# Sheath-corrected electron density from a hairpin resonator

## Result

A hairpin resonator is a two-wire line, shorted at one end and open at the other. Let $f_0$ be its resonance in vacuum and $f_r$ its resonance in plasma. Each wire has radius $a$ and is surrounded by an electron-free sheath of outer radius $b$. The wire axes are a distance $D$ apart. Then

$$
f_p^2=f_r^2\,\frac{f_r^2-f_0^2}{f_r^2-s f_0^2},\qquad s=\frac{\ln(b/a)}{\ln(D/a)},
$$

and, when electrons carry the whole plasma response, $n_e=4\pi^2\varepsilon_0 m_e f_p^2/e^2$. For $s=0$ the first formula becomes $f_p^2=f_r^2-f_0^2$.

**Conventions.** SI units are used. Frequencies $f$ are in hertz, $\omega=2\pi f$, and $e>0$ is the elementary charge. Radii are measured from the axis of the wire concerned. Primes on $L'$ and $C'$ denote values per unit length.

**Premises.**

1. The line is uniform and lossless, its ends are an ideal short and an ideal open end, and the mode is the quarter-wave mode.
2. The lengths satisfy $a\le b\ll D$, and terms of relative order $b/D$ are dropped.
3. The sheath has permittivity $\varepsilon_0$ and a sharp edge, which is treated as an equipotential. This is the series-capacitance model.
4. The plasma outside the sheaths is uniform, cold, collisionless and unmagnetised.
5. The transverse electric field is quasi-static, and $L'$ keeps its vacuum value.

## Problem 1: Permittivity of the plasma

A plasma contains electrons of density $n_e$, singly charged negative ions of density $\alpha n_e$ and mass $m_-$, and singly charged positive ions of mass $m_+$. It is neutral. Find its relative permittivity $\varepsilon_p$ at frequency $f$, and the relation between $n_e$ and the plasma frequency $f_p$.

### Solution

The answer is

$$
\varepsilon_p=1-\frac{f_p^2}{f^2},\qquad
n_e=\frac{4\pi^2\varepsilon_0m_e f_p^2}{e^2(1+\delta)},\qquad
\delta=m_e\left(\frac{1+\alpha}{m_+}+\frac{\alpha}{m_-}\right).
$$

*Proof.* A particle of species $j$, with charge $q_j$ and mass $m_j$, obeys $m_j\ddot x_j=q_jE_0\cos\omega t$ in the field $E=E_0\cos\omega t$. The oscillating solution is

$$
x_j=-\frac{q_j}{m_j\omega^2}\,E_0\cos\omega t .
$$

The polarisation is the sum of the dipole moments per volume:

$$
P=\sum_j n_jq_jx_j=-\frac{E}{\omega^2}\sum_j\frac{n_jq_j^2}{m_j}.
$$

With $\varepsilon_p=1+P/(\varepsilon_0E)$ this gives the stated permittivity, where

$$
f_p^2=\frac{1}{4\pi^2\varepsilon_0}\sum_j\frac{n_jq_j^2}{m_j}.
$$

Neutrality sets the positive-ion density to $(1+\alpha)n_e$. All charges have magnitude $e$, so

$$
\sum_j\frac{n_jq_j^2}{m_j}=\frac{n_ee^2}{m_e}\left[1+m_e\left(\frac{1+\alpha}{m_+}+\frac{\alpha}{m_-}\right)\right]=\frac{n_ee^2}{m_e}(1+\delta).
$$

Solving for $n_e$ completes the proof. Setting $\delta=0$ gives the electron formula of the opening section. $\square$

## Problem 2: Capacitance of the sheathed line

Find the capacitance per unit length $C'$ of the two wires with their sheaths, and compare it with the vacuum value $C_0'$.

### Solution

The answer is

$$
\frac{1}{C'}=\frac{1}{\pi\varepsilon_0}\left[\ln\frac ba+\frac{1}{\varepsilon_p}\ln\frac Db\right],\qquad
\frac{C_0'}{C'}=s+\frac{1-s}{\varepsilon_p}.
$$

*Proof.* Put charges $+\lambda$ and $-\lambda$ per unit length on the wires. The voltage between them is the sum of three drops: one sheath, the plasma, the other sheath.

**Sheaths.** By Gauss's law the field in a sheath is $\lambda/(2\pi\varepsilon_0r)$. Each sheath therefore takes the voltage

$$
V_s=\frac{\lambda}{2\pi\varepsilon_0}\int_a^b\frac{dr}{r}=\frac{\lambda}{2\pi\varepsilon_0}\ln\frac ba .
$$

**Plasma.** The electric flux per unit length leaving each sheath edge is again $\pm\lambda$. On the straight line between the axes the fields of the two line charges add, which gives

$$
V_p=\frac{\lambda}{2\pi\varepsilon_0\varepsilon_p}\int_b^{D-b}\left(\frac1r+\frac1{D-r}\right)dr
=\frac{\lambda}{\pi\varepsilon_0\varepsilon_p}\ln\frac{D-b}{b}.
$$

Here $\ln[(D-b)/b]=\ln(D/b)+\ln(1-b/D)$, and the last term is dropped by premise 2.

**Sum.** From $1/C'=(2V_s+V_p)/\lambda$ follows the first formula. Setting $\varepsilon_p=1$ gives the vacuum value

$$
\frac1{C_0'}=\frac{1}{\pi\varepsilon_0}\ln\frac Da .
$$

Divide the first formula by this one. The sheath term becomes $\ln(b/a)/\ln(D/a)=s$. Since $\ln(D/b)=\ln(D/a)-\ln(b/a)$, the plasma term becomes $(1-s)/\varepsilon_p$. $\square$

The number $s$ is thus the fraction of the vacuum voltage that falls across the two sheath regions.

## Problem 3: From the resonance to the plasma frequency

Find the resonance condition of the hairpin, and solve it for $f_p$.

### Solution

The resonance condition is

$$
\frac{f_r^2}{f_0^2}=s+\frac{1-s}{\varepsilon_p(f_r)},
$$

and its solution for $f_p^2$ is the formula of the opening section.

*Proof.* Let the short be at $z=0$ and the open end at $z=\ell$. Voltage and current on the line obey

$$
\frac{\partial V}{\partial z}=-L'\frac{\partial I}{\partial t},\qquad
\frac{\partial I}{\partial z}=-C'\frac{\partial V}{\partial t},
$$

where $C'$ is taken at the oscillation frequency. The solution that vanishes in voltage at the short is

$$
V=V_0\sin kz\cos\omega t,\qquad
I=-\frac{kV_0}{\omega L'}\cos kz\sin\omega t,\qquad k=\omega\sqrt{L'C'} .
$$

The current vanishes at the open end if $\cos k\ell=0$. The quarter-wave mode has $k\ell=\pi/2$, hence

$$
f=\frac{1}{4\ell\sqrt{L'C'(f)}} .
$$

Apply this once in plasma and once in vacuum. Since $\ell$ and $L'$ are the same, the ratio is $f_r^2/f_0^2=C_0'/C'(f_r)$. Problem 2 turns it into the stated condition.

Now isolate the permittivity:

$$
\varepsilon_p=\frac{(1-s)f_0^2}{f_r^2-sf_0^2}.
$$

The denominator is nonzero, because the resonance condition gives $f_r^2-sf_0^2=(1-s)f_0^2/\varepsilon_p$ and $s<1$. Problem 1 gives $f_p^2=f_r^2(1-\varepsilon_p)$, so

$$
f_p^2=f_r^2\,\frac{f_r^2-sf_0^2-(1-s)f_0^2}{f_r^2-sf_0^2}
=f_r^2\,\frac{f_r^2-f_0^2}{f_r^2-sf_0^2}. \qquad\square
$$

**Length of the hairpin.** The magnetic flux between the wires contains the same integral as the vacuum voltage, so $L'=(\mu_0/\pi)\ln(D/a)$ for currents on the wire surfaces. Then $L'C_0'=\mu_0\varepsilon_0=1/c^2$ and $f_0=c/(4\ell)$.

## Problem 4: Choice of resonance, size of the correction, sensitivity

Let $0<s<1$ and $f_p>0$.

(a) Show that the model has two resonances, one above and one below both $f_0$ and $f_p$.

(b) For the upper one, bound the factor by which the sheath correction changes the density.

(c) Find how errors in $b$ and $f_r$ pass into the density.

### Solution

**(a)** The squares of the resonances are

$$
f_\pm^2=\frac12\left[f_0^2+f_p^2\pm\sqrt{(f_0^2+f_p^2)^2-4sf_0^2f_p^2}\,\right],
$$

and a measured $f_r>f_0$ belongs to $f_+$.

*Proof.* Write $x=f_r^2$ and clear the denominator in the result of Problem 3:

$$
Q(x)=x^2-(f_0^2+f_p^2)x+sf_0^2f_p^2=0 .
$$

Its roots are those stated. Substitution gives

$$
Q(f_0^2)=Q(f_p^2)=-(1-s)f_0^2f_p^2<0 .
$$

The parabola opens upwards, so $f_0^2$ and $f_p^2$ both lie between its roots. The product of the roots is $sf_0^2f_p^2>0$ and their sum is positive, so both roots are positive. At $f_+$ the plasma has $\varepsilon_p>0$, and at $f_-$ it has $\varepsilon_p<0$. $\square$

**(b)** Let $K$ be the ratio of the corrected $f_p^2$ to the uncorrected value $f_r^2-f_0^2$. On the upper branch

$$
K=\frac{1}{1-s f_0^2/f_r^2},\qquad 1<K<\frac{1}{1-s}.
$$

*Proof.* The expression for $K$ is the result of Problem 3 divided by $f_r^2-f_0^2$. The bounds follow from $0<f_0^2/f_r^2<1$. $\square$

Since $n_e\propto f_p^2$ at fixed composition, neglect of the sheath makes the inferred density too low by the factor $K$.

**(c)** At fixed $a$, $D$ and $f_0$,

$$
\frac{\partial\ln n_e}{\partial\ln b}=\frac{f_0^2}{(f_r^2-sf_0^2)\ln(D/a)},
$$

$$
\frac{\partial\ln n_e}{\partial\ln f_r}=2\left[1+\frac{f_r^2}{f_r^2-f_0^2}-\frac{f_r^2}{f_r^2-sf_0^2}\right].
$$

The first derivative is taken at fixed $f_r$, the second at fixed $b$.

*Proof.* Up to a constant,

$$
\ln n_e=\ln f_r^2+\ln(f_r^2-f_0^2)-\ln(f_r^2-sf_0^2).
$$

Its derivative with respect to $s$ is $f_0^2/(f_r^2-sf_0^2)$, and $\partial s/\partial\ln b=1/\ln(D/a)$. The second formula follows from $\partial/\partial\ln f_r=2f_r^2\,\partial/\partial f_r^2$. $\square$

## Problem 5: A 3 GHz hairpin in a C₄F₈ etch discharge

A hairpin has $f_0=$ 3 GHz, $a=$ 0.1 mm and $D=$ 5 mm. In a C₄F₈ etch discharge its upper resonance lies at $f_r=$ 4 GHz. The discharge is modelled with an assumed electron temperature $k_BT_e=$ 3 eV and an assumed negative-ion ratio $\alpha=$ 2. The ions of the model are assumed to be CF₃⁺, of mass 69 amu, and F⁻, of mass 19 amu. The sheath is assumed to follow

$$
b=a+\kappa\lambda_D,\qquad \lambda_D=\sqrt{\frac{\varepsilon_0k_BT_e}{n_ee^2}},
$$

with an assumed $\kappa=$ 3. Find the electron density. Repeat the calculation for the assumed alternatives $\kappa=$ 2 and $\kappa=$ 4.

### Solution

The model gives $n_e=$ 9.82 × 10¹⁰ cm⁻³ for $\kappa=$ 3. This is 13.1 % above the value without sheath correction.

**Hairpin length.** From $\ell=c/(4f_0)$ the length is 25.0 mm.

**Uncorrected density.** Problem 1 gives $\delta=$ 8.16 × 10⁻⁵ for the assumed ions. With $f_p^2=f_r^2-f_0^2$ the density is

$$
n_0=\frac{4\pi^2\varepsilon_0m_e(f_r^2-f_0^2)}{e^2(1+\delta)},
$$

which equals 8.68 × 10¹⁰ cm⁻³. The Debye length at this density is $\lambda_0=$ 0.0437 mm.

**Equation for the corrected density.** The sheath radius depends on the density sought. Put $n_e=un_0$, so that $\lambda_D=\lambda_0/\sqrt u$. Problem 4(b) then requires

$$
u=\frac{1}{1-s(u)f_0^2/f_r^2},\qquad
s(u)=\frac{\ln\left[1+\kappa\lambda_0/(a\sqrt u)\right]}{\ln(D/a)} .
$$

**One solution, and where it lies.** For $0<s<1$ the right side exceeds 1, so a solution has $u>1$. For the present data $s(1)<1$. As $u$ grows from 1, $s(u)$ falls and the right side falls with it, while the left side rises. There is thus at most one solution. At $u=1$ the left side is the smaller one. At

$$
u_1=\frac{1}{1-s(1)f_0^2/f_r^2}
$$

the left side is the larger one, because $s(u_1)<s(1)$. The solution lies between 1 and $u_1=$ 1.137, and numerical root finding gives $u=$ 1.131.

**Results of the model.** The row $\kappa=0$ is the uncorrected case.

| $\kappa$ | $b$ (mm) | $s$ | $f_p$ (GHz) | $n_e$ (cm⁻³) |
|---|---|---|---|---|
| 0 | 0.1 | 0 | 2.65 | 8.68 × 10¹⁰ |
| 2 | 0.183 | 0.155 | 2.77 | 9.51 × 10¹⁰ |
| 3 | 0.223 | 0.205 | 2.81 | 9.82 × 10¹⁰ |
| 4 | 0.262 | 0.246 | 2.85 | 1.01 × 10¹¹ |

In each row $b$ is smaller than $D/10$. Between $\kappa=$ 2 and $\kappa=$ 4 the density rises by 5.96 %.

The relative sheath correction $n_e/n_0-1$ is plotted against the upper resonance $f_r$ for the three nonzero values of $\kappa$, with $f_0=$ 3 GHz, $a=$ 0.1 mm, $D=$ 5 mm, $k_BT_e=$ 3 eV and the ion composition held fixed. It is largest when $f_r$ lies close to $f_0$ and falls as $f_r$ rises. At every $f_r$ shown, a larger $\kappa$ gives a larger correction.

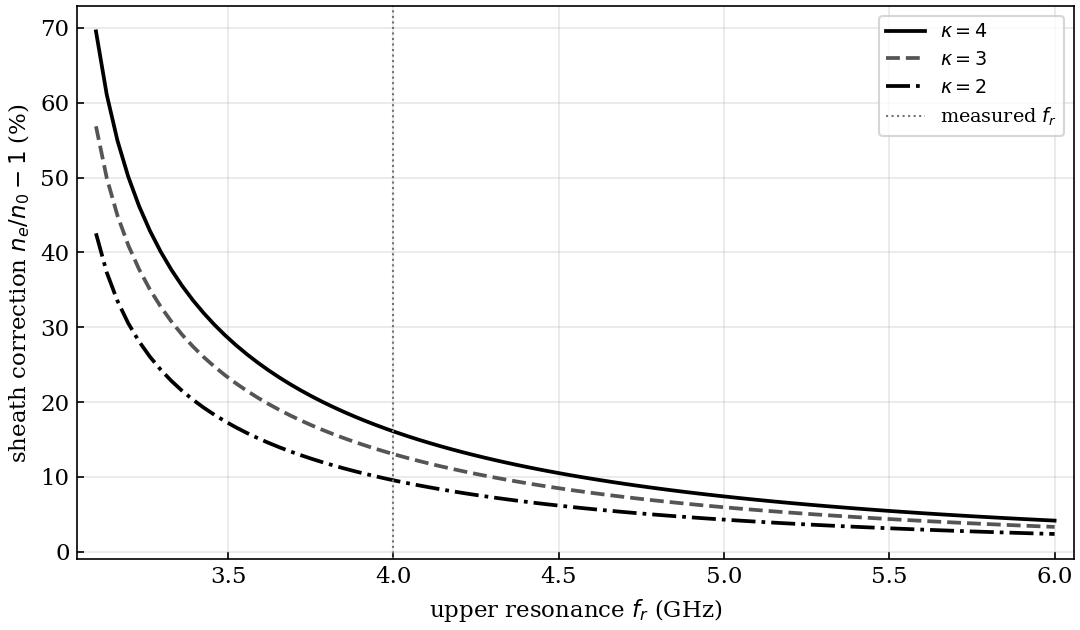

**Check in the forward direction.** Insert $f_p$ and $s$ of the row $\kappa=$ 3 into the resonance condition of Problem 3 and solve for the frequency above $f_0$. The root is 4 GHz, the resonance from which the calculation started.

**Errors.** For the row $\kappa=$ 3, Problem 4(c) gives the first-order effect of separate errors. A sheath radius larger by 1 % raises the inferred density by 0.163 %. A resonance frequency larger by 1 % raises it by 4.31 %. At this operating point the density is therefore more sensitive to a relative error in $f_r$ than to an equal relative error in $b$.